# Inner reorganisation energy from four energies and from normal modes

Dear colleague,

An electron that hops between two identical traps in a charge-storage nitride leaves one site to relax as an empty trap and the other to relax as a filled one. The inner reorganisation energy $\lambda_{\rm in}$ collects both relaxations. Below I derive it first from four total energies, then from the vibrations of the trap, and I finish with a model trap pair.

## Premises and conventions

1. A trap has two charge states. The filled state $r$ (reduced) holds one electron more than the empty state $o$ (oxidised). Each has a Born–Oppenheimer energy surface, $E_r(Q)$ and $E_o(Q)$.
2. $Q$ is the vector of mass-weighted local coordinates, $Q_a=\sqrt{m_a}\,(x_a-x_a^{\rm ref})$, where $x_a$ is a Cartesian coordinate of an atom of mass $m_a$. "Inner" refers to these coordinates. All others are left out of $\lambda_{\rm in}$.
3. Each surface has one global minimum, at $Q_r$ and $Q_o$ respectively.
4. The two sites are identical and have separate local coordinates, $X$ for site 1 and $Y$ for site 2. Their interaction energy $W$ depends neither on $X$ and $Y$ nor on which site holds the electron.
5. For the normal-mode part, both surfaces are harmonic, with positive definite Hessians.

The first four premises suffice for the four-point formula. The fifth enters with the normal modes.

## Step 1: from the trap pair to four energies

With the electron on site 1 (initial state) or on site 2 (final state), the energy of the pair is

$$U_i(X,Y)=E_r(X)+E_o(Y)+W,\qquad U_f(X,Y)=E_o(X)+E_r(Y)+W .$$

Each expression is a sum of a function of $X$ and a function of $Y$, so each site can be minimised separately. The minimum of $U_i$ lies at $(Q_r,Q_o)$ and that of $U_f$ at $(Q_o,Q_r)$.

The reorganisation energy is defined as the energy released when the final state, prepared at the equilibrium geometry of the initial state, relaxes to its own minimum:

$$\lambda_{\rm in}=U_f(Q_r,Q_o)-U_f(Q_o,Q_r).$$

Inserting $U_f$ cancels $W$. Grouping the terms by charge state gives

$$\boxed{\lambda_{\rm in}=\underbrace{[E_o(Q_r)-E_o(Q_o)]}_{\Lambda_o}+\underbrace{[E_r(Q_o)-E_r(Q_r)]}_{\Lambda_r}}$$

Here $\Lambda_o$ is the relaxation energy of the site that has just lost the electron, and $\Lambda_r$ that of the site that has just gained it. Neither can be negative, because the energy subtracted in each bracket is the global minimum of its surface.

The two minima of the pair have equal energy, $U_i(Q_r,Q_o)=U_f(Q_o,Q_r)$. Hence $\lambda_{\rm in}$ is also the vertical gap $U_f-U_i$ at the initial equilibrium geometry.

## Step 2: the same result as ionisation energies

Let a removed electron rest at the conduction-band edge, with energy $E_c$ independent of $Q$. Define the vertical ionisation energy of the filled trap, its adiabatic ionisation energy, and the vertical electron affinity of the empty trap:

$$\begin{aligned}
I_{\rm vert}&=E_o(Q_r)+E_c-E_r(Q_r),\\
I_{\rm ad}&=E_o(Q_o)+E_c-E_r(Q_r),\\
A_{\rm vert}&=E_o(Q_o)+E_c-E_r(Q_o).
\end{aligned}$$

The affinity is positive when capture at the fixed geometry $Q_o$ releases energy. Subtraction gives

$$I_{\rm vert}-I_{\rm ad}=E_o(Q_r)-E_o(Q_o)=\Lambda_o,$$

$$I_{\rm ad}-A_{\rm vert}=E_r(Q_o)-E_r(Q_r)=\Lambda_r .$$

Adding the two lines removes the adiabatic energy:

$$\lambda_{\rm in}=(I_{\rm vert}-I_{\rm ad})+(I_{\rm ad}-A_{\rm vert})=I_{\rm vert}-A_{\rm vert}.$$

The band edge has cancelled as well, so any common electron reference gives the same $\lambda_{\rm in}$. For a neutral molecule and its cation that satisfy the same premises, $r$ is the neutral molecule, $o$ the cation, and the vacuum level replaces $E_c$. The last term is then the vertical electron affinity of the cation, taken at the cation's geometry.

## Step 3: normal modes

Now use premise 5. For either charge state $s=r,o$,

$$E_s(Q)=E_s(Q_s)+\tfrac12\,(Q-Q_s)^{T}K_s\,(Q-Q_s).$$

The Hessian $K_s$ is real, symmetric and positive definite. It can therefore be written as

$$K_s=L_s\,\Omega_s^2\,L_s^{T},\qquad L_s^{T}L_s=1,$$

where $\Omega_s$ is diagonal with positive entries $\omega_{sj}$. In mass-weighted coordinates the kinetic energy is $\tfrac12\dot Q^{T}\dot Q$. Each component $q_j$ of $L_s^{T}(Q-Q_s)$ thus obeys $\ddot q_j=-\omega_{sj}^2q_j$, which identifies $\omega_{sj}$ as the angular frequency of mode $j$.

Let $\Delta=Q_o-Q_r$ be the displacement between the minima, and let $\Delta_{sj}$ be the components of $L_s^{T}\Delta$. In each bracket of Step 1, the surface $E_s$ is evaluated at a distance $+\Delta$ or $-\Delta$ from its own minimum. The sign drops out of the quadratic form:

$$\Lambda_s=\tfrac12\Delta^{T}K_s\Delta=\tfrac12\,(L_s^{T}\Delta)^{T}\,\Omega_s^2\,(L_s^{T}\Delta)=\sum_j\tfrac12\,\omega_{sj}^2\,\Delta_{sj}^2 .$$

Measuring each term in vibrational quanta $\hbar\omega_{sj}$ defines the Huang–Rhys factor:

$$\boxed{S_{sj}=\frac{\omega_{sj}\,\Delta_{sj}^2}{2\hbar},\qquad \Lambda_s=\sum_j S_{sj}\,\hbar\omega_{sj}}$$

and therefore

$$\lambda_{\rm in}=\sum_j S_{oj}\,\hbar\omega_{oj}+\sum_j S_{rj}\,\hbar\omega_{rj}.$$

If the two Hessians are equal, the surfaces are displaced copies of each other apart from a constant. The charge-state label on $\omega_j$ and $S_j$ can then be dropped, the brackets coincide, and

$$\lambda_{\rm in}=2\sum_j S_j\,\hbar\omega_j .$$

The factor 2 counts the two sites. A single sum is the relaxation energy of one site.

## Step 4: the same brackets from forces

The gradient of $E_o$ at the filled-trap geometry is $K_o(Q_r-Q_o)=-K_o\Delta$. Its component along mode $j$ is $g_{oj}=-\omega_{oj}^2\Delta_{oj}$. Solving for $\Delta_{oj}$ and inserting it in $\Lambda_o$ gives

$$\Lambda_o=\sum_j\frac{g_{oj}^2}{2\,\omega_{oj}^2}.$$

Exchanging the labels gives $\Lambda_r$ from the gradient of $E_r$ at $Q_o$. Within the harmonic premise, a mode therefore contributes to a bracket if and only if the changed charge exerts a force along it.

## Numerical illustration: a model trap pair

Take two identical model traps in a charge-storage nitride, each with two local modes. All input values in this section are assumed parameters of the model.

The filled trap has quanta $\hbar\omega_{r1}=$ 30 meV and $\hbar\omega_{r2}=$ 90 meV. The empty trap has $\hbar\omega_{o1}=$ 35 meV and $\hbar\omega_{o2}=$ 100 meV. The displacement along the filled-trap modes is $\Delta_{rj}=\sqrt{\rm amu}\;d_j$, with $d_1=$ 1.6 Å and $d_2=$ 0.4 Å. The mode axes of the empty trap are rotated by $\theta=$ 0.1 rad, so that

$$\Delta_{o1}=\Delta_{r1}\cos\theta+\Delta_{r2}\sin\theta,\qquad
\Delta_{o2}=-\Delta_{r1}\sin\theta+\Delta_{r2}\cos\theta .$$

The formulas of Step 3 then give:

| Charge state and mode | $S_{sj}$ | $S_{sj}\hbar\omega_{sj}$ (eV) |
|---|---|---|
| filled, 1 | 9.19 | 0.276 |
| filled, 2 | 1.72 | 0.155 |
| empty, 1 | 11.1 | 0.390 |
| empty, 2 | 0.679 | 0.0679 |

The sums are $\Lambda_r=$ 0.431 eV and $\Lambda_o=$ 0.458 eV. Mode 2 has a smaller Huang–Rhys factor in the empty trap than in the filled one, although both sets of factors describe the same displacement vector.

For the four-point route, the adiabatic ionisation energy of the model trap is assumed to be $I_{\rm ad}=$ 1.2 eV. Then

- $I_{\rm vert}=I_{\rm ad}+\Lambda_o=$ 1.66 eV,
- $A_{\rm vert}=I_{\rm ad}-\Lambda_r=$ 0.769 eV.

Their difference equals the sum of the two brackets:

$$\lambda_{\rm in}=I_{\rm vert}-A_{\rm vert}=\Lambda_o+\Lambda_r .$$

For this model pair, $\lambda_{\rm in}=$ 0.889 eV. Using the filled-trap Hessian for both sites would instead give $2\Lambda_r=$ 0.861 eV, which is lower because here $\Lambda_o>\Lambda_r$.

The energy above $E_r(Q_r)$ is plotted for both charge states of one model trap along the straight line $Q=Q_r+\xi\Delta$, with the quanta, displacement and mode rotation given above and $I_{\rm ad}$ fixed at 1.2 eV. The vertical gap between the curves falls from $I_{\rm vert}=$ 1.66 eV at $Q_r$ to $A_{\rm vert}=$ 0.769 eV at $Q_o$, and this decrease is $\lambda_{\rm in}$.

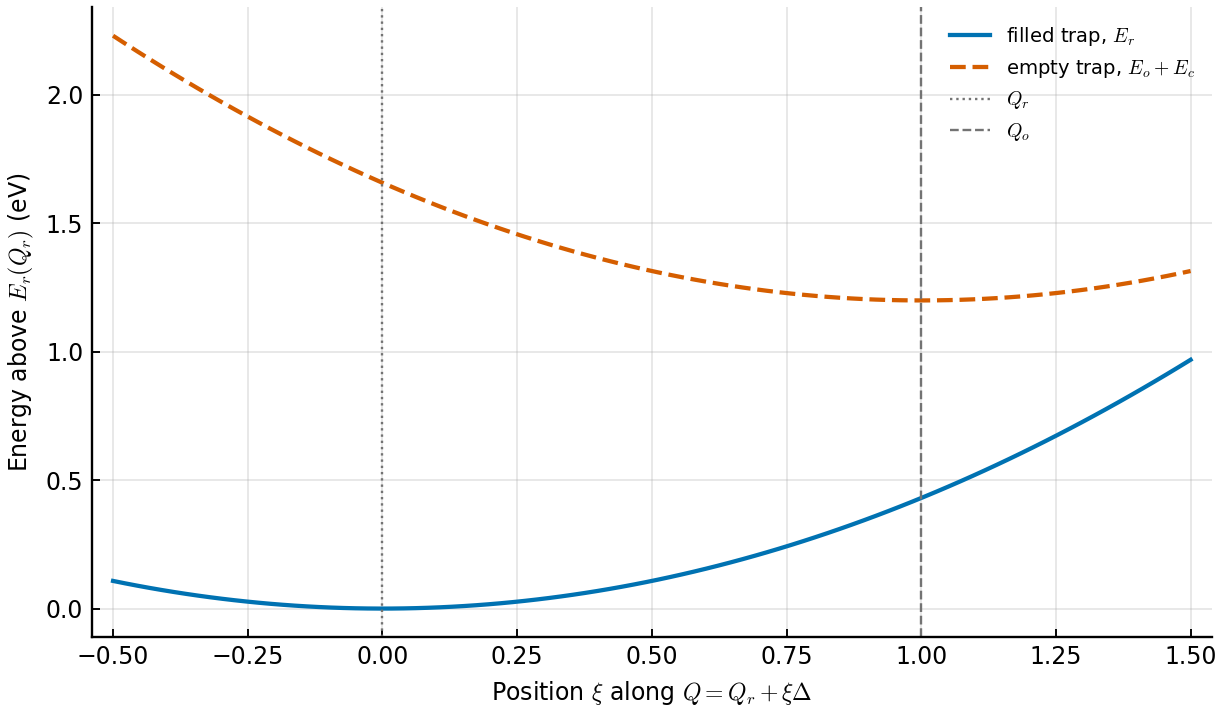

